# Does repeating a correction always help?

**Claim:** *If a crystal comes out with too little phosphorus, correct the P₂ pressure, grow again and repeat. Every round brings the composition closer to the target.*

Here the rule is tried on a model of relaxed GaAs$_{1-x}$P$_x$ in equilibrium with As₂ and P₂ vapour at 1100 K, with the As₂ pressure held fixed. The exponent $g$ sets how strongly each round responds to the remaining error.

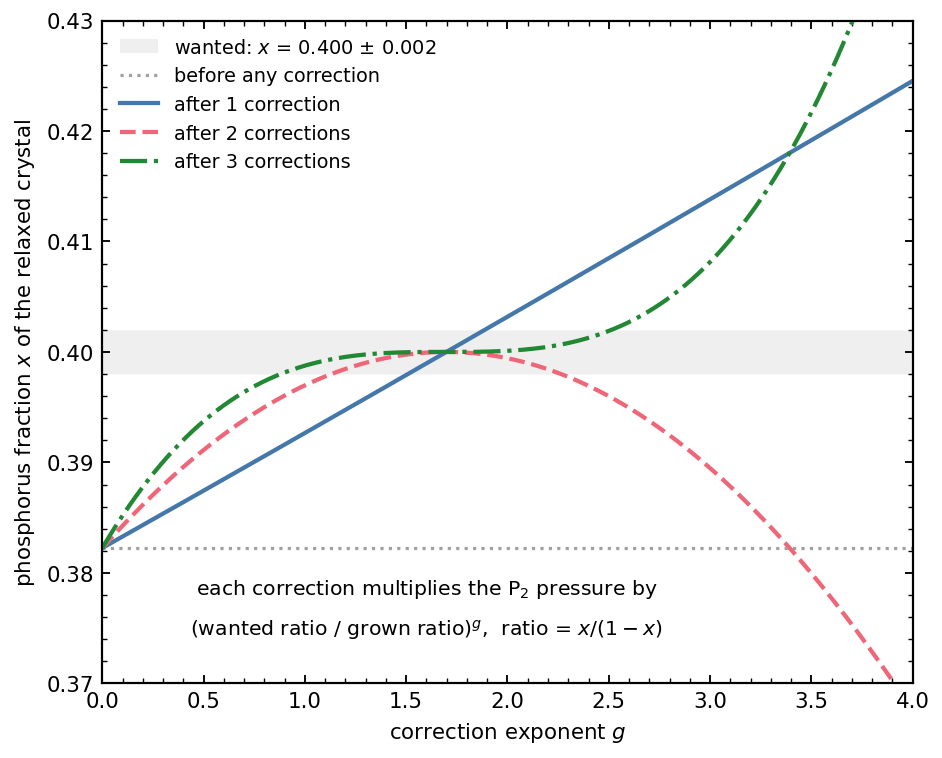

## Where repetition stops helping

Look at $g\approx3.4$. The first correction carries the crystal from below the target to about 0.418, the second puts it back on the dotted starting line, and the third returns it to the blue line. The composition swings between two values, and further right the swings grow.

The point where all three curves meet at $x=0.400$ explains this. Call its exponent $g_0$. There, one correction removes the whole error. Near the target the response is almost proportional, so a correction with exponent $g$ multiplies the error by about

$$1-\frac{g}{g_0}.$$

At $g=2g_0$ this factor is $-1$: the error changes sign and keeps its size. Repetition helps only for $0<g<2g_0$.

## Choosing $g$

For a single correction, set $g$ close to $g_0$. If you can afford two, any $g$ for which the dashed curve lies in the grey band will do.

Suppose you know only the ideal law, in which the solid's P/As ratio follows the square root of the P₂ pressure. It suggests $g=2$. Go up the figure at that value and find how many corrections it takes to land in the band.

The ideal value differs from $g_0$ because this model makes unlike neighbours cost energy, which strengthens the response to pressure. The size of that cost is a rough estimate, so for a real reactor, find $g_0$ from two growth runs at different P₂ pressures.